# Bandwidth of a voltage-driven injection phase shifter: a one-charge model

A forward-biased p-i-n phase shifter with carrier lifetime $\tau$ has the small-signal phase bandwidth

$$f_{3\mathrm{dB}}=\frac{1}{2\pi\tau}\left(1+\frac{r_d}{R_s}\right)$$

when a voltage source drives it through a series resistance $R_s$. Here $r_d$ is the static differential resistance of the junction. A model with a single variable, the stored charge, reproduces this result in closed form.

## Conventions and premises

- $Q$ is the excess hole charge in the intrinsic region. An equal and opposite excess electron charge accompanies it.
- $R_s$ is the total resistance between the ideal voltage source and the junction, including the driver's output resistance. Both $R_s$ and $\tau$ are constants.
- The carriers are uniform in the intrinsic region, and capacitance in parallel with the stored charge is zero until it is added below.
- The optical phase $\varphi(Q)$ follows the charge instantly and has a nonzero slope at the bias point. A small charge amplitude $q$ then gives the phase amplitude $\varphi'(Q)\,q$, so phase and charge have the same bandwidth.
- Small signals vary as $e^{j\omega t}$. At $f_{3\mathrm{dB}}$ the phase amplitude per volt is $1/\sqrt2$ of its low-frequency value.

## The smallest model

The terminal current supplies charge, and recombination removes it. The source voltage divides between resistance and junction:

$$\frac{dQ}{dt}=I-\frac{Q}{\tau},\qquad V=R_sI+V_j(Q).$$

The junction law follows from the carrier density. Let $N$ be the excess density, $n_i$ the intrinsic density and $\Omega$ the volume of the intrinsic region. The region is undoped and neutral, so $n=p=n_i+N$. The implanted defects enter through $\tau$, and charge trapped on them is left out. With Boltzmann statistics and a quasi-Fermi-level separation $eV_j$,

$$np=n_i^2e^{V_j/V_T},\qquad V_T=\frac{k_BT}{e}.$$

Setting $Q=e\Omega N$ and $Q_0=e\Omega n_i$ gives

$$V_j(Q)=2V_T\ln\left(1+\frac{Q}{Q_0}\right).$$

In steady state $I=Q/\tau$, so the differential resistance is

$$r_d=\frac{dV_j}{dI}=\tau\frac{dV_j}{dQ}=\frac{2V_T\,\tau}{Q+Q_0}.$$

## Closed-form solution

Let $v$, $i$ and $q$ be the small-signal amplitudes of voltage, current and charge. The linearised equations are

$$i=\left(\frac1\tau+j\omega\right)q,\qquad v=R_si+\frac{r_d}{\tau}q.$$

Eliminating $i$ gives

$$\frac{q}{v}=\frac{\tau}{R_s+r_d}\;\frac{1}{1+j\omega\tau_V},\qquad \tau_V=\tau\frac{R_s}{R_s+r_d}.$$

The amplitude falls by $1/\sqrt2$ at $\omega\tau_V=1$. Hence $f_{3\mathrm{dB}}=1/(2\pi\tau_V)$, which is the stated result.

For ideal current drive, $i$ is prescribed and the first linearised equation alone gives $q/i=\tau/(1+j\omega\tau)$. The bandwidth is then $1/(2\pi\tau)$. The voltage-driven result approaches the same value as $R_s\to\infty$ at fixed $r_d$.

## Where the extra speed comes from

Apply a small voltage step $\delta V$ at $t=0$. The charge responds as

$$q(t)=\frac{\tau\,\delta V}{R_s+r_d}\left(1-e^{-t/\tau_V}\right).$$

At the first instant $q=0$, so the junction voltage has not changed and the extra current is $\delta V/R_s$. In the new steady state it is $\delta V/(R_s+r_d)$. The ratio of initial to final extra current is $1+r_d/R_s$, the same factor that multiplies the bandwidth. The voltage source therefore supplies a current overshoot that charges the intrinsic region faster.

The speed has a price. The product of low-frequency charge per volt and bandwidth is

$$\frac{\tau}{R_s+r_d}\,f_{3\mathrm{dB}}=\frac{1}{2\pi R_s}.$$

At fixed $R_s$, a higher bandwidth reduces the low-frequency charge per volt by the same factor.

## Numbers for a defect-implanted silicon diode

The model diode has $\tau=$ 100 ps and operates at 300 K. Its assumed intrinsic region is 1 µm wide between the contacts, 0.22 µm high and 100 µm long. The assumed intrinsic density is 10¹⁰ cm⁻³, and the assumed series resistance is 10 Ω. The bias is set to an excess density of 2 × 10¹⁷ cm⁻³.

| Quantity | Value |
|---|---|
| Stored charge $Q$ | 0.705 pC |
| Bias current $Q/\tau$ | 7.05 mA |
| Source voltage $V$ | 0.940 V |
| Differential resistance $r_d$ | 7.33 Ω |
| Bandwidth, current drive | 1.59 GHz |
| Bandwidth, voltage drive | 2.76 GHz |

The bandwidth can also be found from the circuit impedance. The junction is $r_d$ in parallel with the diffusion capacitance $C_d=dQ/dV_j=\tau/r_d$, in series with $R_s$. A numerical search for the frequency at which the squared junction-voltage amplitude has halved gives 2.76 GHz, in agreement with the closed form.

### Dependence on bias

Inserting the model's $r_d$ separates the two contributions:

$$f_{3\mathrm{dB}}=\frac{1}{2\pi\tau}+\frac{V_T}{\pi R_s(Q+Q_0)}.$$

The first term depends on lifetime. The second depends on stored charge and series resistance, but not on lifetime. For the same diode:

| Excess density (cm⁻³) | $r_d$ (Ω) | Voltage-drive bandwidth (GHz) |
|---|---|---|
| 5 × 10¹⁶ | 29.3 | 6.26 |
| 2 × 10¹⁷ | 7.33 | 2.76 |
| 10¹⁸ | 1.47 | 1.83 |

Heavier injection lowers $r_d$ and moves the bandwidth towards the current-drive value.

The plot below shows the voltage-drive bandwidth against excess density for three series resistances, with the lifetime held at 100 ps and the temperature at 300 K. All three curves fall towards the current-drive value as the density rises. At a given density, a smaller $R_s$ gives a higher bandwidth, and the difference is largest at light injection.

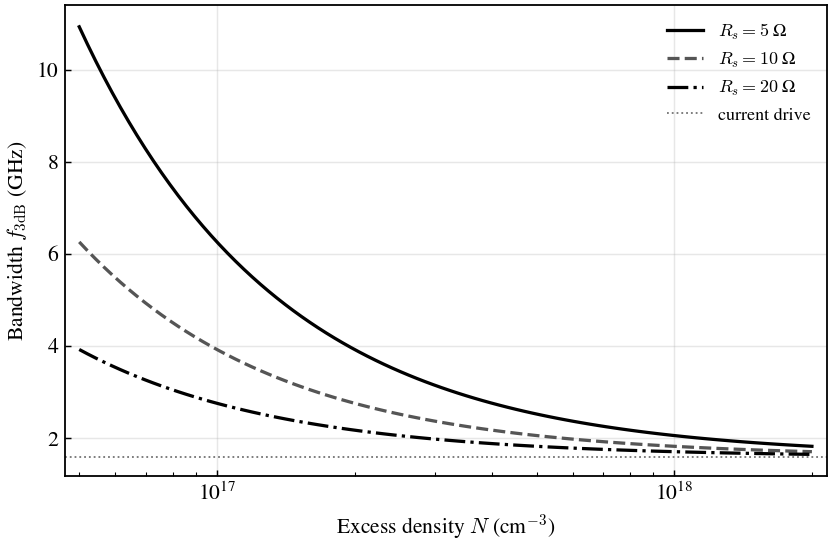

### Adding a parallel capacitance

A capacitance $C_p$ across the junction adds $j\omega C_p r_dq/\tau$ to the current. Repeating the elimination gives

$$f_{3\mathrm{dB}}=\frac{1+r_d/R_s}{2\pi(\tau+r_dC_p)}.$$

The condition for dropping $C_p$ is therefore $r_dC_p\ll\tau$. As an estimate, treat the intrinsic region as a parallel-plate capacitor without fringing fields. With silicon's static dielectric constant of 11.7 (compiled value, Ioffe Institute), $C_p$ is 2.28 fF and $r_dC_p/\tau$ is 1.67 × 10⁻⁴. Within this estimate, the capacitance lowers the bandwidth by less than one part in a thousand.

## Comparison with the general statement

The logarithmic junction law fixes the value of $r_d$, but the elimination uses just the slope $dV_j/dQ$. For any smooth, increasing $V_j(Q)$, define

$$r_d=\tau\frac{dV_j}{dQ}$$

at the bias point. The same two linearised equations follow, and so does the same bandwidth. The one-charge diode is thus a specific case of the general statement:

| | General junction | Model diode |
|---|---|---|
| Junction law | Smooth, increasing $V_j(Q)$ | $2V_T\ln(1+Q/Q_0)$ |
| $r_d$ | $\tau\,dV_j/dQ$ | $2V_T\tau/(Q+Q_0)$ |
| Voltage drive | $(1+r_d/R_s)/(2\pi\tau)$ | Same expression |
| Current drive | $1/(2\pi\tau)$ | Same expression |

## Design exercise

**Problem.** Keep the excess density at 2 × 10¹⁷ cm⁻³ and find the series resistance that gives a bandwidth of 3 GHz.

**Solution.** Solving the bandwidth formula for $R_s$ gives

$$R_s=\frac{r_d}{2\pi\tau f_{3\mathrm{dB}}-1},$$

which is positive for a target above the current-drive bandwidth. The required total resistance is 8.29 Ω. The DC source voltage must be reset to $R_sQ/\tau+V_j(Q)$ so that the stored charge, and with it $r_d$, stays fixed.